# Break-up of a laser-melted copper nanowire

## Problem

A laser pulse melts a long, free-standing copper nanowire of radius $R$ = 50 nm. The melt is treated as a model liquid with these assumed parameters: surface tension $\gamma$ = 1.3 N/m, density $\rho$ = 8000 kg/m³ and viscosity $\eta$ = 0.004 Pa s. All three are uniform and constant. The wire is an infinite liquid cylinder in vacuum, the liquid is incompressible, and gravity and evaporation are left out. The disturbances are axisymmetric:

$$r(z,t)=R+a(t)\cos kz,\qquad a\ll R,\qquad x\equiv kR,\qquad \lambda=2\pi/k .$$

(a) Which wavelengths lower the surface energy?

(b) With viscosity neglected, which wavelength grows fastest, and at what rate?

(c) A ripple of that wavelength starts at rest with amplitude $a_0$ = 0.5 nm. The wire stays liquid for 8.5 ns. Does the amplitude reach 5 nm before the wire freezes? Answer first without viscosity, then with it.

(d) A comparison thread has the same $R$, $\gamma$ and $\rho$, but an assumed viscosity $\eta'$ = 1 Pa s. What is the growth time $1/s$ of a ripple with $kR$ = 0.2?

## Solution

### (a) The energy test

**Student:** I object to the whole idea. Surface tension reduces area. A ripple makes a smooth surface wavy, and a wavy surface has more area. The cylinder should be stable.

**Lecturer:** Your argument holds the mean radius fixed. What is fixed is the volume. Let the mean radius be $\bar r$, so that $r=\bar r+a\cos kz$. Averaged over a wavelength, the volume per length is

$$\pi\left(\bar r^2+\tfrac12a^2\right)=\pi R^2\quad\Rightarrow\quad \bar r\simeq R-\frac{a^2}{4R}.$$

**Student:** So the mean radius shrinks at second order in $a$. But the added area from the slope is also second order.

**Lecturer:** Then we compare the two. The area per length is the average of $2\pi r\sqrt{1+r'^2}$, where the prime means $d/dz$. To second order,

$$\frac{A}{L}=2\pi\left(\bar r+\frac{Rk^2a^2}{4}\right)=2\pi R+\frac{\pi a^2}{2R}\left(k^2R^2-1\right).$$

The shrinking mean radius gives the $-1$, and the slope gives the $k^2R^2$.

**Student:** For $kR<1$ the area falls. That means $\lambda>2\pi R$, which is 314 nm here.

**Lecturer:** That answers (a). The surface energy per wavelength changes by

$$\Delta E=\gamma\lambda\,\frac{\pi a^2}{2R}\left(k^2R^2-1\right).$$

For the initial ripple of part (c), with the wavelength that we shall find in (b), this is −14.8 eV. The minus sign says that energy is released.

### (b) The inviscid growth rate

**Student:** If longer waves lower the area, the longest wave should win. The bracket is most negative at $k=0$.

**Lecturer:** The energy test gives the sign of the driving force. The rate also depends on how much liquid must move, and how far. For that we need the flow.

Without viscosity, a liquid of constant density that starts at rest stays irrotational, by Kelvin's circulation theorem. Its velocity is $\nabla\phi$, and incompressibility gives $\nabla^2\phi=0$. We seek disturbances proportional to $e^{st}$ and write the surface displacement as

$$\delta=a_0\,e^{st}\cos kz .$$

The solution of Laplace's equation with this dependence on $z$ that stays finite on the axis is

$$\phi=B\,I_0(kr)\,e^{st}\cos kz ,$$

where $I_0$ and $I_1$ are modified Bessel functions and $I_0'=I_1$.

**Student:** You have two unknown amplitudes, $a_0$ and $B$. What ties them together?

**Lecturer:** Two conditions at the surface, linearised so that they apply at $r=R$. First, the surface moves with the liquid:

$$\partial_t\delta=\partial_r\phi\quad\Rightarrow\quad s\,a_0=Bk\,I_1(x).$$

Second, the pressure just inside is $\gamma\kappa$, where $\kappa$ is the sum of the two principal curvatures, counted positive for a cylinder. To first order,

$$\kappa=\frac1R-\frac{\delta}{R^2}-\frac{\partial^2\delta}{\partial z^2}=\frac1R-\frac{1-x^2}{R^2}\,\delta .$$

**Student:** So for $x<1$ a bulge, $\delta>0$, has the lower pressure, and liquid runs into it from the necks.

**Lecturer:** Yes. The linearised Bernoulli equation, $\rho\,\partial_t\phi+p_1=0$ with $p_1$ the change of pressure, then gives

$$\rho s B\,I_0(x)=\frac{\gamma(1-x^2)}{R^2}\,a_0 .$$

Insert $B=s a_0/[k I_1(x)]$ and solve for $s^2$:

$$\boxed{\,s^2=\frac{\gamma}{\rho R^3}\;x\,(1-x^2)\,\frac{I_1(x)}{I_0(x)}\,},\qquad x=kR .$$

**Student:** Check the units for me.

**Lecturer:** The factor $\gamma/(\rho R^3)$ has units (N/m)/(kg) = s⁻², and the rest is a pure number. For $x>0$ both Bessel functions are positive, so $s^2$ has the sign of $1-x^2$. The threshold agrees with the energy test. For $x>1$, $s$ is imaginary and the ripple oscillates.

**Student:** And my longest wave?

**Lecturer:** For small $x$, $I_1/I_0\simeq x/2$, so $s^2\simeq\gamma x^2/(2\rho R^3)$. The rate vanishes as $x\to0$, because liquid must be accelerated over ever longer distances. It also vanishes at $x=1$, so there is a maximum between.

Write $q=I_1/I_0$, which obeys $q'=1-q/x-q^2$. Setting the derivative of $x(1-x^2)q$ to zero gives

$$\frac{2x}{1-x^2}\;\frac{q}{1-q^2}=1 .$$

**Student:** Could that have several roots?

**Lecturer:** No, if $q$ rises with $x$. It starts with slope $1/2$. Suppose that the slope first fell to zero at some point. There, differentiating the equation for $q'$ gives $q''=q/x^2>0$, but a slope that falls to zero cannot be rising at that point. So $q'>0$ throughout, and then $q^2<1$ follows from the equation for $q'$. Both factors on the left therefore increase with $x$. Their product runs from zero to infinity as $x$ goes from 0 to 1, and it equals 1 once.

The root is $x_m$ = 0.697, so $\lambda_m=2\pi R/x_m$ = 9.01 $R$. For our wire:

- fastest wavelength: $\lambda_m$ = 451 nm;
- time scale: $\tau=\sqrt{\rho R^3/\gamma}$ = 0.877 ns;
- growth rate: $s_m$ = 0.343 $/\tau$ = 0.391 ns⁻¹, or a growth time $1/s_m$ = 2.55 ns.

### (c) Does the ripple grow in time?

**Student:** This one is quick. The amplitude is $a_0e^{s_mt}$, so I take a logarithm.

**Lecturer:** At $t=0$ your formula has the surface already moving at speed $s_ma_0$. The problem says that it starts at rest.

**Student:** Then I need the other root too. The equation fixes $s^2$, so $-s_m$ is also allowed.

**Lecturer:** Right. Equal parts of the two give zero initial speed:

$$a(t)=a_0\cosh s_mt\quad\Rightarrow\quad t=\frac{1}{s_m}\,\operatorname{arcosh}\frac{a}{a_0}.$$

With $a/a_0$ = 10, this gives $t$ = 7.65 ns. The final amplitude is 0.1 $R$, in keeping with the premise $a\ll R$.

**Student:** That is less than 8.5 ns, so the ripple gets there. But you dropped viscosity without asking whether you may. The wire is tiny.

**Lecturer:** Then let us put it back, with one new premise: the thread is slender, $kR\ll1$. The axial velocity $w(z,t)$ is then uniform over the cross-section to leading order, and incompressibility gives the radial velocity $-\tfrac12 r\,w'$.

Volume conservation, to first order, is

$$\frac{2}{R}\,\partial_t\delta+w'=0 .$$

**Student:** Where does viscosity enter?

**Lecturer:** Through the normal stresses:

$$\sigma_{rr}=-p-\eta w',\qquad \sigma_{zz}=-p+2\eta w' .$$

At the free surface $\sigma_{rr}=-\gamma\kappa$, which fixes $p=\gamma\kappa-\eta w'$. Hence

$$\sigma_{zz}=-\gamma\kappa+3\eta w' .$$

**Student:** Why 3? The viscosity in the stress came with a 2.

**Lecturer:** The third $\eta w'$ comes from the pressure, which must balance the sideways contraction. The dissipated power confirms it. The strain rates are $w'$, $-w'/2$ and $-w'/2$, and twice $\eta$ times the sum of their squares is $3\eta w'^2$.

Now average the axial momentum equation over the cross-section. The shear stress contributes through its value at the surface. That value is zero to first order, since $\gamma$ is uniform and the undisturbed stress is isotropic. So

$$\rho\,\partial_t w=-\gamma\kappa'+3\eta w'' .$$

Put in $\delta$ and $w$ proportional to $e^{ikz+st}$ and eliminate $w$:

$$\boxed{\,s^2+\frac{3\eta k^2}{\rho}\,s=\frac{\gamma}{2\rho R^3}\,x^2(1-x^2)\,}.$$

**Student:** You assumed $kR\ll1$, and now you want to use it at $kR$ = 0.697. I don't accept that.

**Lecturer:** We can test the step at zero viscosity, where we have both results. There the slender rate at $x_m$ is 1.03 times the rate from the Bessel functions. This test covers the inviscid part. For the viscous part, the number below is the slender model's prediction.

Call the coefficient of $s$ in the boxed equation $b$ and its right-hand side $c$. The roots are $s_+$ and $-s_-$, with

$$s_\pm=\sqrt{\frac{b^2}{4}+c}\;\mp\;\frac b2 .$$

At $\lambda_m$ we have $b$ = 0.292 ns⁻¹ and $c$ = 0.162 ns⁻². This gives $s_+$ = 0.283 ns⁻¹ and $s_-$ = 0.574 ns⁻¹.

**Student:** The two roots no longer have equal size, so the cosh is gone.

**Lecturer:** Starting from rest now means

$$a(t)=a_0\,\frac{s_-\,e^{s_+t}+s_+\,e^{-s_-t}}{s_++s_-} .$$

At $t=0$ this equals $a_0$, and its time derivative is zero. Solving $a(t)$ = 5 nm numerically gives $t$ = 9.56 ns.

**Student:** That is longer than 8.5 ns! The wire freezes first.

**Lecturer:** At that moment the slender model has the amplitude at 3.71 nm. So the answer to (c) is yes without viscosity and no with it. For these assumed parameters, neglecting viscosity reverses the verdict.

**Student:** Is $\lambda_m$ still the fastest wavelength?

**Lecturer:** No. Measure the rate as $S=s\tau$ and the viscosity as the Ohnesorge number $\mathrm{Oh}=\eta/\sqrt{\rho\gamma R}$. With $X=x^2$ the slender equation becomes

$$S^2+3\,\mathrm{Oh}\,X S=\tfrac12X(1-X).$$

Differentiate with respect to $X$ and set $dS/dX=0$. This gives $3\,\mathrm{Oh}\,S=\tfrac12-X$. Put that back, and $S^2=X^2/2$ remains, so

$$x_{\rm fast}^2=\frac{1}{2+3\sqrt2\,\mathrm{Oh}} .$$

Here $\mathrm{Oh}$ = 0.175, and the fastest wavelength of the slender model is 520 nm. Viscosity shifts the maximum to longer waves.

The growth rate $s$ is plotted against $kR$ for $R$ = 50 nm, $\gamma$ = 1.3 N/m and $\rho$ = 8000 kg/m³, with $\eta$ = 0.004 Pa s in the viscous curve. The two inviscid curves lie close together, while viscosity lowers the rate and moves its maximum from $x_m$ = 0.697 to $x_{\rm fast}$ = 0.604. All three curves fall to zero at $kR=0$ and at $kR=1$.

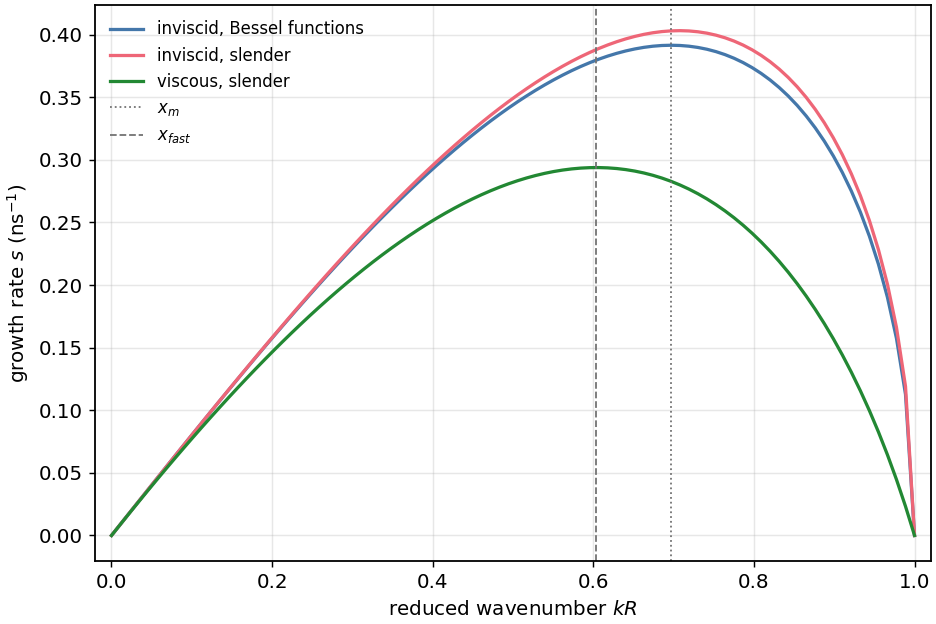

### (d) The highly viscous thread

**Student:** For (d) I would drop the $s^2$ and keep the viscous term. Since $k^2$ cancels,

$$s=\frac{\gamma\,(1-k^2R^2)}{6\eta R} .$$

But I tried this on the copper model at $\lambda_m$ and got 0.557 ns⁻¹. That is faster than with no viscosity at all. Does viscosity speed up the break-up?

**Lecturer:** No. Look at $s^2+bs=c$ with all terms positive. Dropping $bs$ overestimates $s$, and so does dropping $s^2$. Your formula is $c/b$, the inviscid one is $\sqrt c$, and the growing root lies below both. For the copper model your formula leaves out the inertia that limits the rate.

**Student:** When may I use it, then?

**Lecturer:** When $s\ll b$. With $s\simeq c/b$ this reads

$$\frac{c}{b^2}=\frac{\rho\gamma R\,(1-x^2)}{18\,\eta^2x^2}\ll1 .$$

For the copper model at $\lambda_m$ the ratio is 1.91, and the condition fails. For the comparison thread, with $\eta'$ in place of $\eta$ and $kR$ = 0.2, it is 6.93 × 10⁻⁴, and the condition holds.

**Student:** Then the rate is $s$ = 4.16 × 10⁶ s⁻¹, and the growth time is $1/s$ = 240 ns.

**Lecturer:** That is the answer to (d). The full quadratic gives 240.6 ns, against 240.4 ns from your formula.

**Student:** One last complaint. My formula is largest at $k=0$. So in a viscous thread the longest wave wins after all?

**Lecturer:** Look at the condition again. At fixed viscosity, $c/b^2$ grows without bound as $x\to0$, so your formula loses its premise there. The bound $s<\sqrt c$ forces the rate to zero in that limit. The maximum sits at $x_{\rm fast}$, which for the comparison thread is 0.0729. It moves towards zero as the viscosity rises, but for any finite viscosity the fastest wavelength is finite.

### Results

| Quantity | Value |
|---|---|
| (a) wavelengths that lower the energy | $\lambda$ > 314 nm |
| (b) fastest wavelength, inviscid | 451 nm |
| (b) growth rate, inviscid | 0.391 ns⁻¹ |
| (c) time to reach 5 nm, inviscid | 7.65 ns, before freezing |
| (c) time to reach 5 nm, slender viscous model | 9.56 ns, too late |
| (d) growth time of the comparison thread | 240 ns |